# Y-factor noise temperature and its error amplification

The Y-factor method finds the noise temperature of an amplifier from the ratio of two output noise powers, one taken with a hot load at the input and one with a cold load. This page derives the noise temperature from that ratio, and then the factor by which an error of the ratio is amplified.

**Main results.** With $Y=N_h/N_c$,

$$T_e=\frac{T_h-YT_c}{Y-1},\qquad |dT_e|=\frac{(T_e+T_h)(T_e+T_c)}{T_h-T_c}\left|\frac{dY}{Y}\right| .$$

## 1. Premises and conventions

The measured chain runs from the input reference plane, where the loads are connected, to the power detector. All temperatures are in kelvin, and $k$ is the Boltzmann constant.

1. **Loads.** Each load is passive and in thermal equilibrium, at temperature $T_h$ or $T_c$ with $T_h>T_c>0$. The frequencies satisfy $hf\ll kT$ for both loads, so Nyquist's theorem gives an available noise power $kT\,df$ in the frequency interval $df$.
2. **Equal reflection.** Both loads present the same reflection coefficient to the amplifier at every frequency in the measured band.
3. **Linear, steady chain.** The transducer gain $G(f)$, which is the power delivered to the detector divided by the power available from the load, is the same in both states. So is the noise added by the chain.
4. **Independent noise.** The noise of the load and the noise added by the chain are uncorrelated, so their powers add.
5. **Detector.** The reading is proportional to the noise power, with the same constant in both states and no offset.

The added noise is described by an equivalent input temperature $T_e(f)\ge 0$: it is the temperature by which the load would have to be raised, in a chain without noise of its own, to deliver the same extra power at the detector.

## 2. From two powers to one ratio

With a load at temperature $T$, premises 1 to 4 give the noise power at the detector:

$$N(T)=k\int G(f)\,\bigl[T+T_e(f)\bigr]\,df .$$

The load temperature does not depend on frequency and can be taken out of the integral. Define the band-averaged noise temperature

$$T_e=\frac{\int G(f)\,T_e(f)\,df}{\int G(f)\,df}.$$

Then

$$N(T)=k\,(T+T_e)\int G(f)\,df .$$

From here on, $T_e$ without an argument means this gain-weighted average. By premises 2 and 3, the integral of $G$ has the same value for both loads. By premise 5, the detector constant is also common. Both cancel in the ratio:

$$Y=\frac{N_h}{N_c}=\frac{T_h+T_e}{T_c+T_e}. \tag{1}$$

The absolute gain, the bandwidth and the detector constant are therefore not needed.

## 3. Solving for the noise temperature

Multiply (1) by $T_c+T_e$:

$$YT_c+YT_e=T_h+T_e .$$

Collect the terms that contain $T_e$:

$$(Y-1)\,T_e=T_h-YT_c .$$

Subtracting 1 from (1) gives

$$Y-1=\frac{T_h-T_c}{T_c+T_e}, \tag{2}$$

which is positive because $T_h>T_c$. Division by $Y-1$ is thus allowed:

$$\boxed{T_e=\frac{T_h-YT_c}{Y-1}} \tag{3}$$

Equation (2) also sets the permitted range of the ratio. Its right-hand side falls as $T_e$ grows. It has its largest value at $T_e=0$, where $Y=T_h/T_c$, and tends to zero as $T_e\to\infty$. Hence

$$1<Y\le \frac{T_h}{T_c}.$$

A reading outside this interval contradicts at least one premise or contains a reading error.

## 4. First-order error amplification

Hold both load temperatures fixed and differentiate (3) with the quotient rule:

$$\frac{dT_e}{dY}=\frac{-T_c(Y-1)-(T_h-YT_c)}{(Y-1)^2}.$$

In the numerator the terms $-YT_c$ and $+YT_c$ cancel, which leaves $T_c-T_h$:

$$\frac{dT_e}{dY}=-\frac{T_h-T_c}{(Y-1)^2}.$$

Insert (2) for $Y-1$:

$$\frac{dT_e}{dY}=-\frac{(T_c+T_e)^2}{T_h-T_c}.$$

To pass to the fractional error, write $dY=Y\,(dY/Y)$ and use (1) for the factor $Y$. One power of $T_c+T_e$ cancels:

$$\boxed{dT_e=-A\,\frac{dY}{Y},\qquad A=\frac{(T_e+T_h)(T_e+T_c)}{T_h-T_c}} \tag{4}$$

The coefficient $A$ is a temperature. It states how many kelvin of error in $T_e$ belong to a unit fractional error of $Y$, in the linear approximation. The minus sign means that a ratio read too high gives a noise temperature that is too low.

Two kinds of fault enter (4) directly:

- **Gain drift.** If the detector constant changes by a factor $1+\gamma$ between the cold and the hot reading, the measured ratio is $(1+\gamma)Y$. To first order, $T_e$ shifts by $-A\gamma$.
- **Compression.** If the hot reading is too small by a fraction $c$ while the cold reading is correct, the measured ratio is $(1-c)Y$. To first order, $T_e$ shifts by $+Ac$, so the amplifier appears noisier than it is.

## 5. Errors of finite size

When the contrast is small, $Y-1$ is small, and an error of $Y$ can be comparable with it. The shift is therefore also needed without linearisation. Let the measured ratio be $Y'=Y(1+\varepsilon)$, and let $T_e'$ be the temperature that (3) returns for it. Adding $T_c$ to (3) gives the compact form

$$T_e+T_c=\frac{T_h-T_c}{Y-1}.$$

Subtract this from the same relation for the primed quantities:

$$T_e'-T_e=(T_h-T_c)\left[\frac{1}{Y-1+\varepsilon Y}-\frac{1}{Y-1}\right]
=-\frac{(T_h-T_c)\,\varepsilon Y}{(Y-1)(Y-1+\varepsilon Y)}.$$

Take a factor $Y-1$ out of the last bracket. Equations (1) and (2) give

$$\frac{Y}{Y-1}=\frac{T_h+T_e}{T_h-T_c},\qquad
\frac{(T_h-T_c)\,Y}{(Y-1)^2}=A .$$

The result is

$$T_e'-T_e=-\frac{A\,\varepsilon}{1+g\,\varepsilon},\qquad g=\frac{T_h+T_e}{T_h-T_c}. \tag{5}$$

It holds for $1+g\varepsilon>0$, which is the condition $Y'>1$. For $|g\varepsilon|\ll 1$ it reduces to (4).

Since $g>0$, a negative $\varepsilon$ makes the denominator smaller than 1, and a positive $\varepsilon$ makes it larger than 1. For equal $|\varepsilon|$, the upward error of $T_e$ is therefore larger than the downward error. As $\varepsilon$ approaches $-1/g$ from above, the inferred temperature diverges.

## 6. How much contrast is enough

Write $u=T_e+T_c$ and $D=T_h-T_c$. Then $T_e+T_h=u+D$, and

$$A=\frac{u(u+D)}{D}=u+\frac{u^2}{D}. \tag{6}$$

For a given amplifier and cold load, $u$ is fixed. Equation (6) then shows two regimes:

- For $D\ll u$, the second term dominates and $A\approx u^2/D$. Halving the contrast doubles the error.
- For $D\gg u$, $A$ approaches $u=T_e+T_c$. A hotter load cannot bring the amplification below this floor.

Suppose the first-order error must not exceed $\tau$ for a fractional ratio error of magnitude $|\varepsilon|$. The requirement $A|\varepsilon|\le\tau$ becomes

$$\frac{u^2}{D}\le\frac{\tau}{|\varepsilon|}-u .$$

If the right-hand side is positive, this can be solved for the contrast:

$$D\ge\frac{u^2}{\tau/|\varepsilon|-u}. \tag{7}$$

If it is zero or negative, no finite hot temperature meets the target with that cold load. The ratio must then be measured better, or the cold load must be colder.

### The relative error

For a given pair of loads, the relative error of $T_e>0$ is governed by $A/T_e$. Expanding the product in (4) gives

$$\frac{A}{T_e}=\frac{1}{T_h-T_c}\left(T_e+\frac{T_hT_c}{T_e}+T_h+T_c\right).$$

The arithmetic mean of two positive numbers is at least their geometric mean, so $T_e+T_hT_c/T_e\ge 2\sqrt{T_hT_c}$, with equality at $T_e=\sqrt{T_hT_c}$. The bracket is then $(\sqrt{T_h}+\sqrt{T_c})^2$, and the denominator factors as a difference of squares. Hence

$$\frac{A}{T_e}\ge\frac{\sqrt{T_h}+\sqrt{T_c}}{\sqrt{T_h}-\sqrt{T_c}}. \tag{8}$$

A pair of loads thus gives the smallest relative error for an amplifier whose noise temperature is the geometric mean of the load temperatures. The bound exceeds 1: to first order, the fractional error of $T_e$ is larger than the fractional error of $Y$ that causes it.

## 7. Errors of the load temperatures

The load temperatures also carry errors. With $Y$ fixed, (3) gives

$$\frac{\partial T_e}{\partial T_h}=\frac{1}{Y-1}=\frac{T_e+T_c}{T_h-T_c},\qquad
\frac{\partial T_e}{\partial T_c}=-\frac{Y}{Y-1}=-\frac{T_e+T_h}{T_h-T_c}. \tag{9}$$

The second coefficient has the larger magnitude, because $Y>1$. An error of the cold temperature therefore matters more than an equal error of the hot temperature. Both coefficients contain the contrast in the denominator.

If the errors of $Y$, $T_h$ and $T_c$ are uncorrelated and small enough for linearisation, their variances add:

$$\sigma_{T_e}^2=A^2\left(\frac{\sigma_Y}{Y}\right)^2+\left(\frac{\sigma_{T_h}}{Y-1}\right)^2+\left(\frac{Y\sigma_{T_c}}{Y-1}\right)^2. \tag{10}$$

## 8. Ratios and noise figures in decibels

Let $Y_{\mathrm{dB}}=10\log_{10}Y$. Differentiation gives

$$\frac{dY}{Y}=\frac{\ln 10}{10}\,dY_{\mathrm{dB}}. \tag{11}$$

The noise factor is $F=1+T_e/T_0$, with the conventional reference temperature $T_0=$ 290 K, and the noise figure is $F_{\mathrm{dB}}=10\log_{10}F$. Therefore

$$dF_{\mathrm{dB}}=\frac{10}{\ln 10}\,\frac{dT_e}{T_0+T_e}.$$

Insert (4) and (11). The logarithmic factors cancel:

$$dF_{\mathrm{dB}}=-\frac{A}{T_0+T_e}\,dY_{\mathrm{dB}}. \tag{12}$$

## 9. Numerical illustration: a SiGe amplifier with two loads

A model SiGe amplifier is measured with loads at 77 K and 296 K. The premises of section 1 are taken to hold, and the detector is assumed to add no noise, so $T_e$ belongs to the amplifier. The assumed power ratio is $Y=$ 2.6, with an assumed standard deviation of 0.05 dB. Each load temperature has an assumed standard deviation of 0.5 K. The results below describe this model.

**Noise temperature.** The ratio lies between 1 and $T_h/T_c=$ 3.84, as section 3 requires. Equation (3) gives $T_e=$ 59.9 K, which corresponds to a noise figure of 0.815 dB.

**Amplification.** Equation (4) gives $A=$ 222 K. By (11), the standard deviation of the ratio is a fractional error of 1.15 %. The resulting first-order error of $T_e$ is 2.56 K. By (12), the noise figure is uncertain by 0.0318 dB from this cause.

The relative amplification $A/T_e$ is 3.71. The smallest value that (8) allows for these loads is 3.08, reached at $T_e=$ 151 K.

**Error budget.** Equations (9) and (10) give the following contributions.

| Source of error | Standard deviation of $T_e$ (K) |
|---|---|
| Power ratio | 2.56 |
| Hot load temperature | 0.312 |
| Cold load temperature | 0.812 |
| Combined | 2.70 |

The power ratio is the largest contributor.

**Loss of contrast.** Now replace the hot load by one at 97 K and keep the same amplifier, cold load and ratio error in decibels. Equation (1) predicts $Y=$ 1.1461. The table compares the two pairs. Its last two rows come from (3), with the ratio shifted by one standard deviation in decibels.

| Quantity | Hot load at 296 K | Hot load at 97 K |
|---|---|---|
| Contrast $D$ (K) | 219 | 20 |
| Amplification $A$ (K) | 222 | 1070 |
| First-order error of $T_e$ (K) | 2.56 | 12.4 |
| Inferred $T_e$, ratio read high (K) | 57.3 | 48.5 |
| Inferred $T_e$, ratio read low (K) | 62.5 | 73.4 |

The same ratio error now causes an error of $T_e$ that is 4.83 times as large to first order. In both columns the upward shift from 59.9 K exceeds the downward shift.

**Required contrast.** For a target of $\tau=$ 3 K and the same ratio error, (7) requires a contrast of at least 151 K. The pair at 77 K and 296 K meets this requirement, whereas the pair at 77 K and 97 K does not.

The full amplification $A$ from (6) is compared with its small-contrast form $u^2/D$ and its floor $u=T_e+T_c$ as the contrast varies, with $T_c=$ 77 K and $T_e=$ 59.9 K held fixed. The full curve approaches $u^2/D$ towards small contrast and levels off towards the floor of 137 K at large contrast. It falls to the target level $\tau/|\varepsilon|=$ 261 K at the required contrast of 151 K, where the small-contrast form alone is already well below the full value.

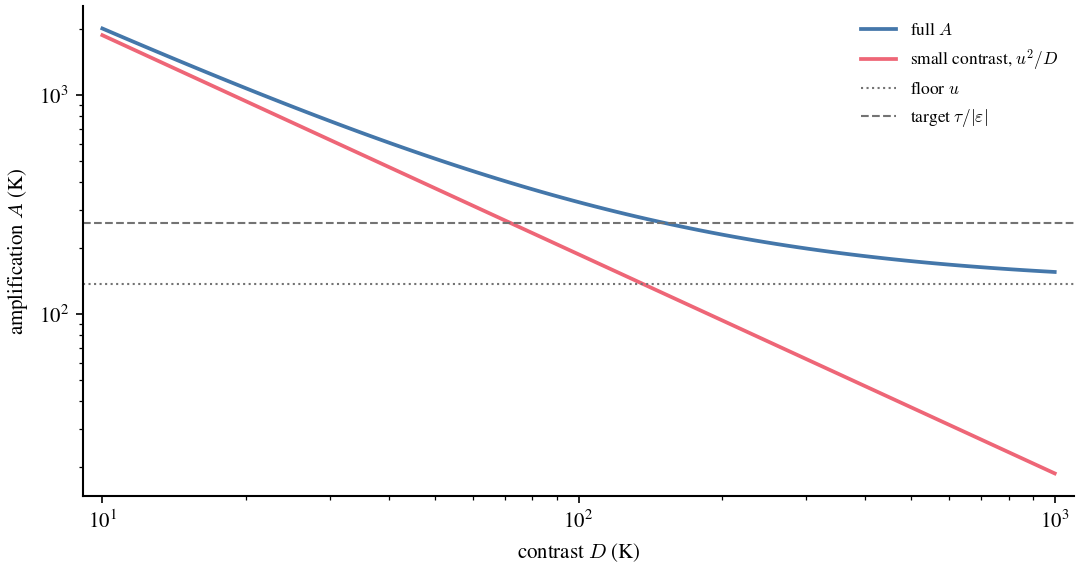

